# Electron density set by an oxygen-scavenging contact

A metal that takes oxygen out of an oxide semiconductor leaves vacancies behind, and the vacancies release electrons. This guide derives the electron density at which the exchange of oxygen stops. Cover the text below each **Predict** and answer before reading on.

## The system and the result

A contact metal M lies on an oxide semiconductor at temperature $T$. Some of M has turned into its pure oxide $\mathrm{M}_a\mathrm{O}_b$, and both phases are present. Oxygen can move between the semiconductor and the contact until equilibrium is reached.

The conventions are as follows.

- $p$ is the pressure of O$_2$ in equilibrium with the solids, divided by the standard pressure. It is a pure number, and the gas is ideal.
- $\Delta G<0$ is the standard Gibbs energy of formation of the contact metal's oxide at $T$, per mole of O atoms.
- $[V]$ is the number of doubly ionised oxygen vacancies per volume, and $n$ is the number of conduction electrons per volume.
- $K=[V]\,n^2p^{1/2}$ is the equilibrium constant for forming such a vacancy. It has the dimension of a concentration cubed.

The semiconductor is considered in its neutral region, outside the space charge at the interface. Vacancies are dilute, and they supply the electrons; other charged defects, dopants and holes are left out of the charge balance. The result to be derived is

$$n=(2K)^{1/3}\exp\!\left(-\frac{\Delta G}{3RT}\right).$$

**Predict.** Does a more stable contact oxide raise or lower $n$?

A more stable oxide has a more negative $\Delta G$. The exponent is then larger, so $n$ rises at fixed $K$ and $T$.

## First derivation: two reactions share one oxygen pressure

### Step 1. The contact fixes the pressure

Write the oxidation of the contact metal for one mole of O atoms:

$$\frac{a}{b}\,\mathrm{M}+\frac12\,\mathrm{O_2}\rightleftharpoons\frac1b\,\mathrm{M}_a\mathrm{O}_b .$$

The metal and its oxide are pure, so each has activity one. The gas has activity $p$.

**Predict.** Which power of $p$ appears in the Gibbs energy of this reaction, and with which sign?

Half a mole of O$_2$ is consumed. Its chemical potential lies $RT\ln p$ per mole of O$_2$ above the standard value, and a reactant enters with a minus sign. The reaction Gibbs energy is therefore

$$\Delta_rG=\Delta G-\tfrac12RT\ln p .$$

At equilibrium it vanishes:

$$p^{1/2}=\exp\!\left(\frac{\Delta G}{RT}\right).$$

Since $\Delta G<0$, this gives $p<1$. The amounts of metal and oxide have dropped out: while both pure phases remain, the pressure is fixed by $T$ and $\Delta G$.

### Step 2. The semiconductor responds to that pressure

In the semiconductor, an oxygen atom leaves its site according to

$$\mathrm{O_O}\rightleftharpoons V^{2+}+2e^-+\tfrac12\,\mathrm{O_2}.$$

Here $\mathrm{O_O}$ is an oxygen on its regular site, and $V^{2+}$ is a vacancy with charge $+2$ relative to the perfect crystal. For dilute vacancies the activity of $\mathrm{O_O}$ is one. The law of mass action for dilute vacancies and nondegenerate electrons gives

$$K=[V]\,n^2p^{1/2}.$$

**Predict.** This equation contains two unknowns, $[V]$ and $n$. What supplies the second equation?

Charge neutrality does. Each vacancy carries two positive charges, so

$$n=2[V].$$

Replacing $[V]$ by $n/2$ gives

$$K=\frac{n^3}{2}\,p^{1/2},\qquad n^3=2K\,p^{-1/2}.$$

### Step 3. Join the two reactions

**Predict.** What is $p^{-1/2}$ in terms of $\Delta G$?

Step 1 gives $p^{-1/2}=\exp(-\Delta G/RT)$. Hence

$$n^3=2K\exp\!\left(-\frac{\Delta G}{RT}\right),$$

and the real cube root is

$$n=(2K)^{1/3}\exp\!\left(-\frac{\Delta G}{3RT}\right).$$

The third in the exponent comes from the cube: one vacancy and two electrons appear together, and each of the three concentration factors in $[V]n^2$ is proportional to $n$.

## Second derivation: minimise the Gibbs energy of the solids

This route moves oxygen straight from the semiconductor into the contact. It uses neither the law of mass action nor an oxygen pressure at the contact.

### Step 1. The cost of moving one atom

Consider a unit volume of the semiconductor with $N_s$ oxygen sites. Move $v$ oxygen atoms from it into the contact, where they form oxide. Temperature and total pressure are held fixed, so equilibrium minimises the total Gibbs energy.

Gibbs energy is a state function, so the move can be costed along a path of two legs.

1. An oxygen atom leaves the crystal and becomes half an O$_2$ molecule at standard pressure. A doubly ionised vacancy and two electrons at the conduction-band edge remain. The Gibbs energy of this leg is $g$, without the entropy of placing the vacancy and without the distribution of electrons over band states.
2. The half molecule reacts with the contact metal. This leg contributes $\Delta G/N_A$ per atom.

For independent vacancies, $v$ moves cost $v(g+\Delta G/N_A)$.

**Predict.** If $g+\Delta G/N_A$ is positive, why do any atoms move at all?

The two contributions left out of $g$ favour the first moves. They are worked out next.

### Step 2. Entropy of the vacancies

There are $N_s!/[v!\,(N_s-v)!]$ ways to place $v$ vacancies on $N_s$ sites. With Stirling's formula for large numbers, the placement entropy contributes

$$k_BT\left[v\ln\frac{v}{N_s}+(N_s-v)\ln\!\left(1-\frac{v}{N_s}\right)\right]$$

to the Gibbs energy.

### Step 3. Free energy of the electrons

Let $N_c$ be the effective density of states of the conduction band, with spin included. For nondegenerate electrons, the chemical potential measured from the band edge is $k_BT\ln(n/N_c)$. Adding the electrons one after another gives

$$\int_0^n k_BT\ln\frac{n'}{N_c}\,dn'=k_BT\left(n\ln\frac{n}{N_c}-n\right).$$

**Predict.** Which value of $n$ belongs in this expression after $v$ moves?

Each move leaves two electrons in the neutral region, so $n=2v$. The total change in Gibbs energy per volume is

$$\begin{aligned}f(v)={}&v\left(g+\frac{\Delta G}{N_A}\right)+k_BT\left[v\ln\frac{v}{N_s}+(N_s-v)\ln\!\left(1-\frac{v}{N_s}\right)\right]\\&+k_BT\left[2v\ln\frac{2v}{N_c}-2v\right].\end{aligned}$$

### Step 4. Find the minimum

Differentiation gives

$$f'(v)=g+\frac{\Delta G}{N_A}+k_BT\ln\frac{v}{N_s-v}+2k_BT\ln\frac{2v}{N_c}.$$

As $v\to0$ the logarithms tend to minus infinity, so $f'$ is negative and the first moves lower the Gibbs energy. This answers the question in Step 1.

**Predict.** Can $f$ have more than one stationary point?

The second derivative is

$$f''(v)=k_BT\left(\frac3v+\frac1{N_s-v}\right)>0\qquad(0<v<N_s).$$

Thus $f'$ increases throughout the interval. It runs from minus infinity to plus infinity, so it crosses zero once, and the crossing is a minimum.

For $v\ll N_s$, replace $N_s-v$ by $N_s$. Setting $f'=0$ and using $R=N_Ak_B$ gives

$$v(2v)^2=N_sN_c^2\exp\!\left(-\frac{g}{k_BT}\right)\exp\!\left(-\frac{\Delta G}{RT}\right).$$

With $v=n/2$ the left side is $n^3/2$.

### Step 5. Recognise the equilibrium constant

The constant $K$ is defined by equilibrium with a gas, so apply the same minimisation to a semiconductor in O$_2$ at relative pressure $p$.

**Predict.** What replaces $\Delta G/N_A$ in $f(v)$?

The atom now ends in the gas, where its chemical potential is $\tfrac12k_BT\ln p$ above that of half a molecule at standard pressure. This term replaces $\Delta G/N_A$. The minimum then satisfies

$$[V]\,n^2=N_sN_c^2\exp\!\left(-\frac{g}{k_BT}\right)p^{-1/2},$$

and multiplication by $p^{1/2}$ identifies

$$K=N_sN_c^2\exp\!\left(-\frac{g}{k_BT}\right).$$

Insert this into the result of Step 4:

$$\frac{n^3}{2}=K\exp\!\left(-\frac{\Delta G}{RT}\right),\qquad n=(2K)^{1/3}\exp\!\left(-\frac{\Delta G}{3RT}\right).$$

The minimisation reproduces the result of the first derivation.

## A worked model contact

Take a model oxide semiconductor with the oxygen site density of rutile SnO$_2$. The tetragonal cell has $a=$ 4.73735 Å and $c=$ 3.1864 Å (compiled values, Hiroi 2015) and holds four oxygen atoms. Hence $N_s=4/(a^2c)=$ 5.59 × 10²² cm$^{-3}$.

The other parameters are assumed: $g=$ 3.0 eV, $N_c=$ 1.0 × 10¹⁹ cm$^{-3}$ and, for the oxide of a model contact metal, $\Delta G=$ −200 kJ/mol. The temperature is 600 K. The densities below therefore belong to the model.

**Predict.** Before calculating $n$, what must be checked about the semiconductor itself?

It must not be reduced to its own metal. Let $\Delta G_h$ be the formation energy of the semiconductor per mole of O atoms. Reducing it to pure metal while oxidising the contact changes the Gibbs energy by $\Delta G-\Delta G_h$ per mole of O atoms. This has to be positive for the semiconductor to survive. The assumed value $\Delta G_h=$ −250 kJ/mol meets the condition, and the model contains no intermediate oxides.

The formulas now give:

| Quantity | Value |
|---|---|
| $K$ | 3.54 × 10³⁵ cm$^{-9}$ |
| $p$ fixed by the contact | 1.51 × 10⁻³⁵ |
| $n$ with the contact | 5.67 × 10¹⁷ cm$^{-3}$ |
| $[V]$ with the contact | 2.84 × 10¹⁷ cm$^{-3}$ |
| $n$ in O$_2$ at $p=1$, without the contact | 8.91 × 10¹¹ cm$^{-3}$ |

The last row follows from $n^3=2Kp^{-1/2}$ with $p=1$. The contact raises the electron density by the factor $\exp[-\Delta G/(3RT)]=$ 6.36 × 10⁵.

Two premises can be checked from the table. The vacancies occupy a fraction 5.07 × 10⁻⁶ of the oxygen sites, so they are dilute. The electron density is 0.0567 of $N_c$. For a parabolic band, the Fermi–Dirac density at the chemical potential $k_BT\ln(n/N_c)$ differs from the Boltzmann density $n$ by less than 3 percent.

## Test your understanding

**1. A different metal.** The oxide of a second model metal is less stable by 20 kJ per mole of O atoms. Predict the new electron density.

At fixed $K$ and $T$, the ratio of two densities is

$$\frac{n_2}{n_1}=\exp\!\left(-\frac{\Delta G_2-\Delta G_1}{3RT}\right).$$

The density falls by a factor of 3.81, to 1.49 × 10¹⁷ cm$^{-3}$.

**2. A different mole.** A table lists the formation energy $\Delta G'$ per mole of O$_2$. Predict the exponent.

One mole of O$_2$ contains two moles of O atoms, so $\Delta G'=2\Delta G$. The exponent becomes $-\Delta G'/(6RT)$.

**3. A different charge.** Suppose singly ionised vacancies dominate, with $K_1=[V^+]\,n\,p^{1/2}$. Predict the new law.

Neutrality is now $n=[V^+]$, so $n^2=K_1\exp(-\Delta G/RT)$ and

$$n=K_1^{1/2}\exp\!\left(-\frac{\Delta G}{2RT}\right).$$

**4. Added donors.** The first model semiconductor receives an assumed density $N_D=$ 3.0 × 10¹⁷ cm$^{-3}$ of fully ionised donors. Do the donor electrons simply add to the density $n_0$ found without donors?

Neutrality becomes $n=2[V]+N_D$. Inserting $[V]=(n-N_D)/2$ into the mass-action law gives

$$n^2(n-N_D)=2K\exp\!\left(-\frac{\Delta G}{RT}\right)=n_0^3 .$$

The trial value $n=n_0+N_D$ makes the left side $(n_0+N_D)^2n_0$, which exceeds $n_0^3$. For $n>N_D$ the left side increases with $n$, so the solution lies below $n_0+N_D$. It is 6.87 × 10¹⁷ cm$^{-3}$, compared with a sum of 8.67 × 10¹⁷ cm$^{-3}$. The donor electrons suppress part of the vacancy formation.

When does the contact set the electron density, and when do the donors? The plot shows $n$ against $\Delta G$ per mole of O atoms, without donors and with $N_D=$ 3.0 × 10¹⁷ cm$^{-3}$, at $T=$ 600 K and $K=$ 3.54 × 10³⁵ cm$^{-9}$. Towards more negative $\Delta G$ the two curves approach each other, while for less stable contact oxides the density with donors levels off at $N_D$ and the density without them keeps falling.

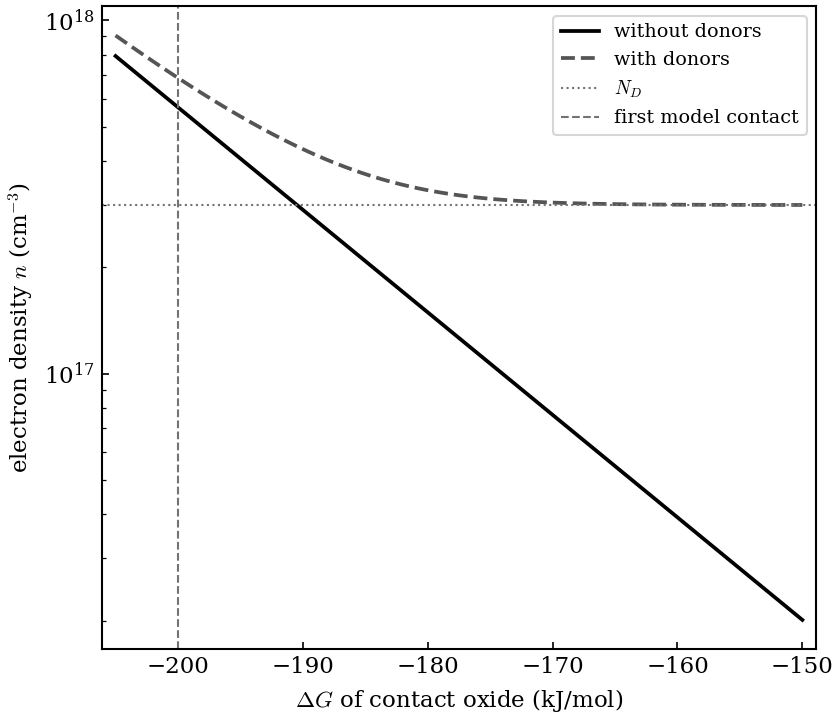

## What each route assumes

**Both routes** assume equilibrium exchange of oxygen at one temperature, with the pure contact metal and its pure oxide both present. The semiconductor remains a single phase. In its neutral region, dilute doubly ionised vacancies balance the electron charge.

**The reaction route** takes the law of mass action as its starting point and $K$ as a given constant at $T$. It needs no values for $N_s$, $N_c$ or $g$. It treats O$_2$ as an ideal gas and uses its equilibrium pressure as the link between the two solids.

**The minimisation route** assumes independent vacancies placed at random on equivalent sites, a cost $g$ that does not depend on $v$, and Boltzmann statistics for the electrons. From these premises it derives the mass-action product and an expression for $K$. The ideal gas enters when $g$ is translated into $K$; the balance between the solids follows from the minimum of $f(v)$.